\section*{Conductance area at a fluctuating SiC channel interface}

\subsection*{Conventions and premises}

I take the MOS conductance $G_p$ per unit area, in parallel with the depletion capacitance, after the oxide capacitance and series resistance have been removed. Signals vary as $e^{j\omega t}$, $q>0$, and $D_{it}$ counts states per area and energy, so $q^2D_{it}$ is a capacitance per area. My premises are:
\begin{itemize}
\item $D_{it}$ is uniform in energy and position.
\item Traps exchange electrons with the conduction band alone, and the surface electron density $n_s$ obeys Boltzmann statistics.
\item Interface patches act in parallel and see the same small-signal surface potential $\delta\psi$.
\end{itemize}

For a trap with occupancy $f$, capture coefficient $c_n$ and emission density $n_1$, the rate is $\dot f=c_n[n_s(1-f)-n_1f]$. In equilibrium $n_s+n_1=n_s/f$. With $\delta n_s=n_s\,q\,\delta\psi/kT$ and $\tau=1/(c_nn_s)$, linearising gives
\begin{equation}
\delta f=\frac{f(1-f)}{1+j\omega f\tau}\,\frac{q\,\delta\psi}{kT}.
\end{equation}
The trap current is $j\omega qD_{it}\int\delta f\,dE$. Since $f(1-f)\,dE/kT=-df$, the real part of the admittance gives
\begin{equation}
\frac{G_p}{\omega}=q^2D_{it}\int_0^1\frac{\omega f\tau}{1+(\omega f\tau)^2}\,df
=q^2D_{it}\,g(\omega\tau),\qquad g(x)=\frac{\ln(1+x^2)}{2x}.
\end{equation}
The closed form takes $c_n$ independent of energy.

\subsection*{Dimensional analysis, then the rule}

Let the patches have $\tau=\tau_0e^u$, with $u$ drawn from a normalised distribution. I use a Gaussian of standard deviation $s=q\sigma_\psi/kT$ for the regimes below, where $\sigma_\psi$ is the standard deviation of surface potential. Then
\begin{equation}
\frac{G_p}{\omega q^2D_{it}}=P(\omega\tau_0;s)=\langle g(\omega\tau_0e^u)\rangle .
\end{equation}
Integrating over $\ln\omega$ removes $\tau_0$, because changing $\tau_0$ merely shifts the curve. Dimensional analysis still permits a function of $s$. To exclude it, I integrate each patch first, which is allowed because the integrand is non-negative. Every value of $f$ and $u$ contributes $\int_0^\infty dx/(1+x^2)=\pi/2$, so
\begin{equation}
\int_0^\infty\frac{G_p}{\omega}\,d\ln\omega=\frac{\pi}{2}\,q^2D_{it}.
\end{equation}
No moment or symmetry of the distribution was used.

The conductance peak becomes lower and broader as the fluctuations grow, while the area under it stays the same. The curves show $G_p/(\omega q^2D_{it})$ against $\omega\tau_0$ on a logarithmic frequency axis, for the Gaussian distribution with $s$ fixed at 0, 1 and 2.

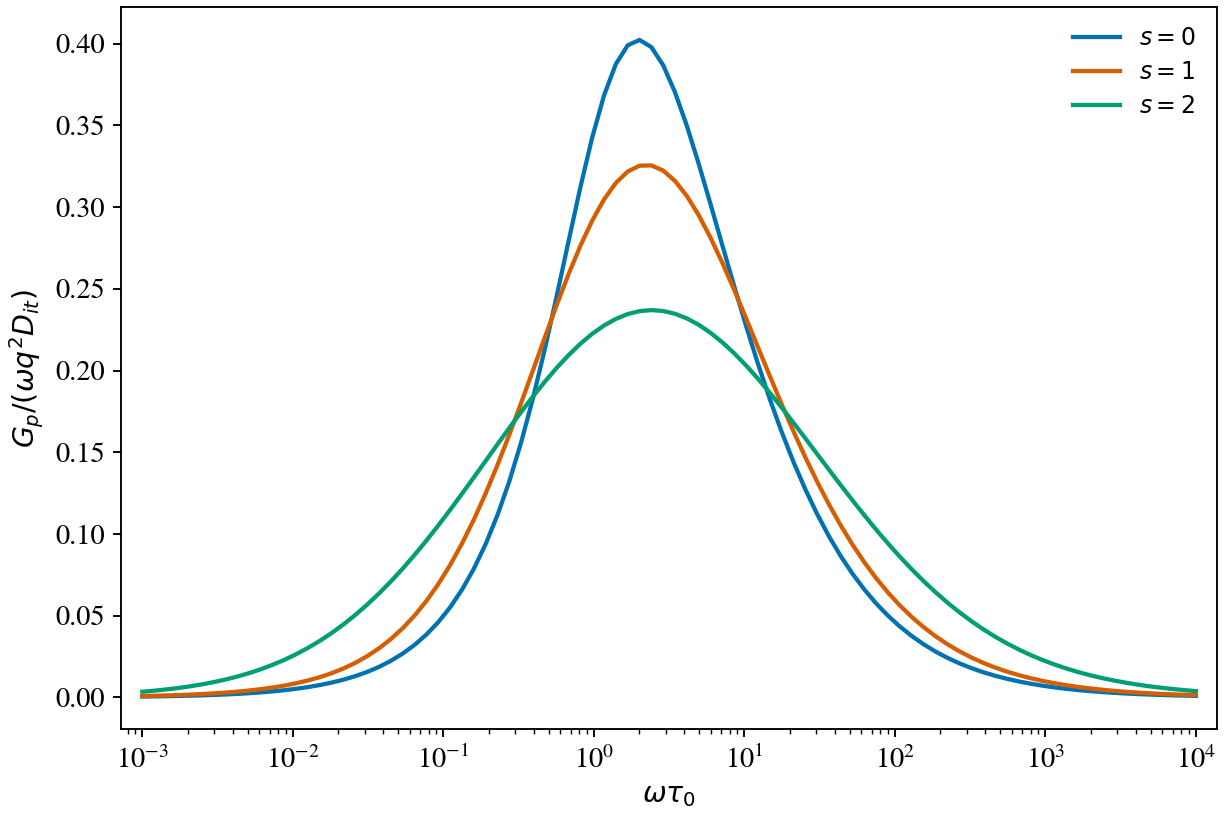

\subsection*{Small and large fluctuations}

The area stays fixed, but a reading at one frequency does not. The maximum of $g$ is at $x_m=$ 1.98, with $g_m=x_m/(1+x_m^2)=$ 0.402. I follow the reading at $\omega\tau_0=x_m$. Expanding in $u$, with $d^2g/d(\ln x)^2=g_m(1-x_m^2)/(1+x_m^2)$ at the maximum, gives for small $s$
\begin{equation}
P=g_m\left[1-\frac{s^2}{2}\,\frac{x_m^2-1}{x_m^2+1}+O(s^4)\right].
\end{equation}

For large $s$ I need the moments of $\ln x$ with weight $g/(\pi/2)$. Write $\ln x=w-\ln f$. Here $w=\ln(xf)$ has density $1/(\pi\cosh w)$, with mean 0 and variance $\pi^2/4$. Independently, $-\ln f$ is exponential, with mean 1 and variance 1. Thus $\ln x$ has mean 1 and variance $v=1+\pi^2/4$. Expanding the broad Gaussian over this narrow weight gives
\begin{equation}
P=\frac{1}{s}\sqrt{\frac{\pi}{8}}\left[1-\frac{v+(1-\ln x_m)^2}{2s^2}+O(s^{-4})\right].
\end{equation}
The two leading forms meet at $s_c=\sqrt{\pi/8}/g_m=$ 1.56.

\subsection*{Finite frequency window}

A sweep from $\omega_1$ to $\omega_2$ collects $q^2D_{it}\langle F(\omega_2\tau)-F(\omega_1\tau)\rangle$, where
\begin{equation}
F(X)=\int_0^X\frac{\ln(1+x^2)}{2x^2}\,dx=\arctan X-\frac{\ln(1+X^2)}{2X}.
\end{equation}

\textbf{Small $X$.} From $x^2-x^4/2\le\ln(1+x^2)\le x^2$ I get $X/2-X^3/12\le F\le X/2$. With $X=\omega\tau_0$ the Gaussian average is
\begin{equation}
\langle F\rangle=\frac{X}{2}e^{s^2/2}-\delta,\qquad 0\le\delta\le\frac{X^3}{12}e^{9s^2/2}.
\end{equation}
The bound on the correction reaches the leading term at $X=\sqrt6\,e^{-2s^2}$. Fluctuations therefore shrink the linear regime guaranteed by this bound.

\textbf{Large $X$.} The area missing above the cut obeys
\begin{equation}
\frac{\pi}{2}-F(X)=\frac{1+\ln X}{X}+d(X),\qquad 0<d(X)<\frac{1}{6X^3},
\end{equation}
because $d(X)=\int_X^\infty\ln(1+x^{-2})/(2x^2)\,dx$. Averaging with $\langle e^{-u}\rangle=e^{s^2/2}$ and $\langle ue^{-u}\rangle=-s^2e^{s^2/2}$ gives
\begin{equation}
\frac{\pi}{2}-\langle F\rangle=\frac{e^{s^2/2}}{X}\,(1+\ln X-s^2)+\langle d\rangle,\qquad \langle d\rangle<\frac{e^{9s^2/2}}{6X^3}.
\end{equation}
The leading term controls the loss when $6X^2(1+\ln X-s^2)\gg e^{4s^2}$. Without fluctuations, half the area is collected at $X_h=$ 2.45, which I take as the crossover between the two regimes.

\subsection*{Finite energy range}

If the uniform density stops at the band edges, the $f$ integral loses its ends. With the Fermi level a mean distance $\Delta$ below the conduction band at the interface, the fractional loss of area is at most
\begin{equation}
e^{s^2/2}\left[e^{-\Delta/kT}+e^{-(E_g-\Delta)/kT}\right].
\end{equation}
At fixed $s$, this bound vanishes as both distances grow relative to $kT$. For $\Delta<E_g/2$ the conduction-band term is the larger one.

\subsection*{Overlapping fast states: numbers}

I represent the NO-annealed 4H-SiC interface by two uniform populations with the same fluctuations. All trap parameters here are assumed, so the results belong to the model. The slow population has $D_a=$ 2000 eV$^{-1}\,\mu$m$^{-2}$ and $\tau_a=$ 2 $\mu$s. The fast one has $D_b=$ 5000 eV$^{-1}\,\mu$m$^{-2}$ and $\tau_b=$ 0.1 $\mu$s. These times are medians over the patches. I also assume $\sigma_\psi=$ 30 mV and $\Delta=$ 0.3 eV.

At 300 K this gives $s=$ 1.16, below $s_c$. The crossover would need $\sigma_\psi=$ 40.3 mV at this temperature, or 224 K at the assumed $\sigma_\psi$. For one population, the reading at $\omega\tau_0=x_m$ falls to 76.7 \% of its value without fluctuations. Dividing that reading by $g_mq^2$ would understate $D_{it}$ by the same factor.

The logarithmic separation $\ln(\tau_a/\tau_b)=$ 3.00 is smaller than the sum of the two rms widths, $2\sqrt{s^2+v}=$ 4.39. In this sense the responses overlap. Their areas still add, and the complete integral is
\begin{equation}
\frac{\pi}{2}q^2(D_a+D_b),
\end{equation}
which equals 1.76 mF\,m$^{-2}$.

With the compiled gap of 3.26 eV (Deguchi 2016), the bound on the band-edge loss is 17.9 parts per million.

For a sweep starting at 1 kHz, let $w_a$ and $w_b$ be the collected fractions of the two areas. The density inferred from the truncated area, relative to $D_a+D_b$, is
\begin{equation}
\frac{D_{\rm app}}{D_a+D_b}=\frac{w_a+rw_b}{1+r},\qquad r=\frac{D_b}{D_a}.
\end{equation}
For small $r$ this is $w_a+r(w_b-w_a)+O(r^2)$. For large $r$ it is $w_b+(w_a-w_b)/r+O(r^{-2})$. The weights are equal at $r=1$. The full Gaussian averages give:

\begin{center}
\begin{tabular}{cccc}
upper limit (MHz) & $w_a$ (\%) & $w_b$ (\%) & $D_{\rm app}/(D_a+D_b)$ (\%)\\
\hline
1 & 76.8 & 24.2 & 39.2\\
10 & 94.8 & 66.9 & 74.8\\
100 & 98.5 & 92.4 & 94.2
\end{tabular}
\end{center}

At the lowest upper limit more than half of the fast area is missing. There $\omega_2\tau_b=$ 0.628, above the small-$X$ boundary $\sqrt6\,e^{-2s^2}=$ 0.166, so I keep the full average. The half-area frequency without fluctuations, $X_h/(2\pi\tau_b)$, is 3.89 MHz and lies between the first two limits. In this model the fluctuations leave the complete area unchanged, while the finite window causes the shortfall in the table.